# Appendix: Percentile capability index of a lognormal process

## Problem

A process makes Ge photodiodes. Each diode is tested at the same reverse bias and the same temperature, and $I>0$ denotes the magnitude of its reverse current. The process is a model: $\ln I$ is normally distributed, with natural logarithms throughout. The median of $I$ is $M$, and the standard deviation of $\ln I$ is $g$, a pure number. A diode fails if its current exceeds the upper limit $U$; there is no lower limit.

The data are:

| Quantity | Symbol | Value |
|---|---|---|
| median current, assumed | $M$ | 50 nA |
| log standard deviation, assumed | $g$ | 0.5 |
| upper limit, given | $U$ | 400 nA |
| log standard deviation of a second line, assumed | $g_2$ | 0.2 |
| permitted failures per million diodes, given | $n_t$ | 1 |

Let $\Phi$ be the cumulative distribution function of the standard normal variable, and let $x_p$ be the current below which a fraction $p$ of the diodes lies. The upper percentile capability index is defined as

$$K=\frac{U-M}{x_{p}-M},\qquad p=\Phi(3).$$

Here $p$ = 0.99865. For a normal distribution with mean $\mu$ and standard deviation $\sigma$, the median is $\mu$ and $x_p=\mu+3\sigma$, so the definition gives $K=(U-\mu)/(3\sigma)$. In that case the fraction above the limit is $\Phi(-3K)$.

1. Derive $K$ for the lognormal process and evaluate it.
2. Find the expected number of failures in one million diodes. Compare it with the number obtained by inserting $K$ into the normal formula $\Phi(-3K)$.
3. Determine when the normal formula gives too small a fraction, and show what happens as $g\to0$.
4. The second line has the same median $M$ but the log standard deviation $g_2$. Its upper limit $U_2$ is set so that its index equals that of the first line. Find $U_2$ and the expected failures per million. Then find the range of failure fractions compatible with one fixed value $K>1$.
5. On the first line, $U$ and $g$ stay fixed while the median is adjusted. Find the largest median that meets the target $n_t$, and the median that the normal formula would permit instead.

## Solution

### 1. The index

By the premise, the variable

$$Z=\frac{\ln(I/M)}{g}$$

is standard normal: the median of $\ln I$ is $\ln M$, which is also its mean, and its standard deviation is $g$. Since the logarithm increases with its argument,

$$P(I\le x)=\Phi\!\left(\frac{\ln(x/M)}{g}\right).$$

Setting this equal to $\Phi(3)$ gives $\ln(x_p/M)=3g$, hence

$$x_p=M\,e^{3g}.$$

For the first line $x_p$ = 224 nA.

The distance from the median to the limit can also be measured on the logarithmic scale, in units of three standard deviations:

$$c=\frac{\ln(U/M)}{3g},\qquad\text{so that}\qquad U=M\,e^{3gc}.$$

Inserting both expressions into the definition of $K$ cancels the median, and with it the unit of current:

$$K=\frac{M e^{3gc}-M}{M e^{3g}-M}=\frac{e^{3gc}-1}{e^{3g}-1}.$$

The numerator of the defining ratio is $U-M$ = 350 nA, and the denominator is $x_p-M$ = 174 nA. Therefore $K$ = 2.01, while the logarithmic index is $c$ = 1.39.

### 2. The failure fraction

The fraction of diodes above the limit follows from the same distribution function:

$$Q=P(I>U)=1-\Phi\!\left(\frac{\ln(U/M)}{g}\right)=1-\Phi(3c)=\Phi(-3c).$$

The last step uses the symmetry of the normal distribution. The argument contains $c$, not $K$, because it is $\ln I$ that is normal.

The expected number of failures in one million diodes is $10^6Q$, by linearity of the expectation. The result is 16.0 failures. The normal formula with $K$ in place of $c$ gives 8.12 × 10⁻⁴ failures. The first number exceeds the second by a factor of 1.97 × 10⁴.

### 3. Direction of the error

Keep $g>0$ fixed and regard $K$ as a function of $c$. Its second derivative is

$$\frac{d^2K}{dc^2}=\frac{9g^2e^{3gc}}{e^{3g}-1}>0,$$

so $K(c)$ is strictly convex. It meets the straight line $K=c$ at $c=0$ and at $c=1$. A strictly convex function lies below its chord between the two meeting points and above the extended chord outside them. Hence

- $K>c$ for $c>1$ and for $c<0$: the normal formula gives too small a failure fraction;
- $K<c$ for $0<c<1$: it gives too large a fraction;
- $K=c$ for $c=0$ and $c=1$: it gives the correct fraction.

The first line has $c>1$, in agreement with the direction of the discrepancy in part 2.

For small $g$ at fixed $c$, expansion of the exponentials gives

$$K=\frac{3gc+\tfrac12(3gc)^2+\dots}{3g+\tfrac12(3g)^2+\dots}
=c+\frac{3g}{2}\,c(c-1)+O(g^2).$$

Thus $K\to c$ as $g\to0$, and $\Phi(-3K)\to\Phi(-3c)$. The first correction has the sign of $c(c-1)$, which reproduces the three cases above.

### 4. One index, different failure fractions

Solving the result of part 1 for $c$ gives

$$c=\frac{\ln\!\left[1+K\left(e^{3g}-1\right)\right]}{3g}.$$

The failure fraction therefore depends on both $K$ and $g$:

$$Q=\Phi\!\left(-\frac{\ln\!\left[1+K\left(e^{3g}-1\right)\right]}{g}\right).$$

For the second line, equality of the indices requires

$$U_2=M\left[1+K\left(e^{3g_2}-1\right)\right].$$

This gives $U_2$ = 133 nA. The logarithmic index is $c_2$ = 1.63, and the expected number of failures per million is 0.535. The two lines share the value of $K$, yet the first has 29.9 times the failure fraction of the second.

To find the full range at fixed $K>1$, put $a=3g$ and define

$$\psi(a)=\ln\!\left[1+K(e^a-1)\right],\qquad c=\frac{\psi(a)}{a}.$$

Differentiation gives

$$\psi'(a)=\frac{Ke^a}{1+K(e^a-1)}=\frac{1}{1-\left(1-\dfrac1K\right)e^{-a}}.$$

For $K>1$ the denominator on the right increases with $a$, so $\psi'$ decreases and $\psi$ is strictly concave. Since $\psi(0)=0$, the ratio $\psi(a)/a$ is the slope of a chord from the origin, and this slope decreases as $a$ grows.

Its two limits are

$$\lim_{a\to0}\frac{\psi(a)}{a}=\psi'(0)=K,$$

$$\lim_{a\to\infty}\frac{\psi(a)}{a}
=\lim_{a\to\infty}\left\{1+\frac{\ln\!\left[K-(K-1)e^{-a}\right]}{a}\right\}=1.$$

It follows that $1<c<K$ for every finite $g>0$, and hence

$$\Phi(-3K)<Q<\Phi(-3)\qquad(K>1).$$

At fixed $K>1$ the failure fraction rises with $g$ and can come arbitrarily close to either bound. The upper bound corresponds to 1350 failures per million, whatever the value of $K>1$. To determine $Q$ from $K$, one must therefore also know $g$.

The plot below shows the failures per million against $K$ for the fixed log standard deviations $g$ = 0.5 and $g_2$ = 0.2, together with the normal formula. The three curves cross at $K=1$ and separate beyond it, with the normal formula lowest. The vertical line at $K$ = 2.01 marks the index shared by the two lines, where their failure fractions clearly differ.

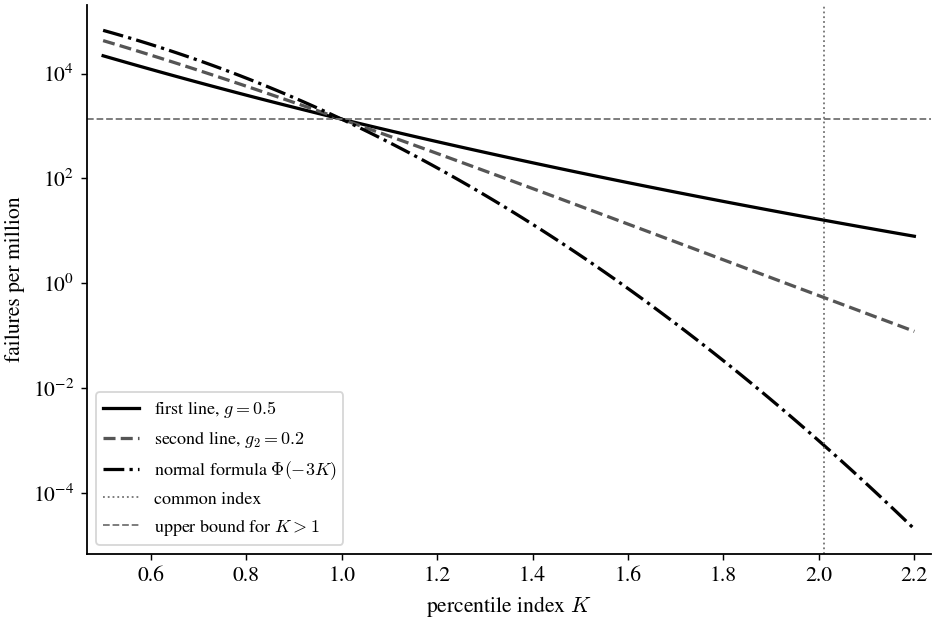

### 5. Adjusting the median

The target fraction is $Q_t=n_t/10^6$. Let $z_t$ be the positive number defined by

$$\Phi(-z_t)=Q_t.$$

Numerical solution gives $z_t$ = 4.753. With $U$ and $g$ fixed, $Q=\Phi(-\ln(U/M)/g)$ increases with the median. The condition $Q\le Q_t$ is thus equivalent to $\ln(U/M)\ge g z_t$, and the largest permitted median is

$$M_t=U\,e^{-g z_t}.$$

This is 37.1 nA, so the median must be multiplied by 0.743. At this setting, the percentile index is

$$K_t=\frac{e^{g z_t}-1}{e^{3g}-1},$$

with the value 2.81.

The normal formula would instead set $\Phi(-3K)=Q_t$, which demands the smaller index $K_w=z_t/3$, equal to 1.58. From $U/M_w=1+K_w(e^{3g}-1)$, the corresponding median is

$$M_w=\frac{U}{1+\dfrac{z_t}{3}\left(e^{3g}-1\right)}.$$

This is 61.4 nA. It lies above the present median, so the normal formula would allow an increase where the target requires a reduction. The true failure fraction at $M_w$ is $\Phi(-\ln(U/M_w)/g)$, or 88.9 failures per million instead of the permitted 1.

## Results

| Setting | Median (nA) | Limit (nA) | $K$ | $c$ | Failures per million |
|---|---|---|---|---|---|
| first line | 50 | 400 | 2.01 | 1.39 | 16.0 |
| second line, same $K$ | 50 | 133 | 2.01 | 1.63 | 0.535 |
| first line, median meeting the target | 37.1 | 400 | 2.81 | 1.58 | 1 |
| first line, median from the normal formula | 61.4 | 400 | 1.58 | 1.25 | 88.9 |

The failure fractions in the last column follow from $\Phi(-3c)$. They hold for the model process under the premises of a lognormal current, a known median and a known log standard deviation.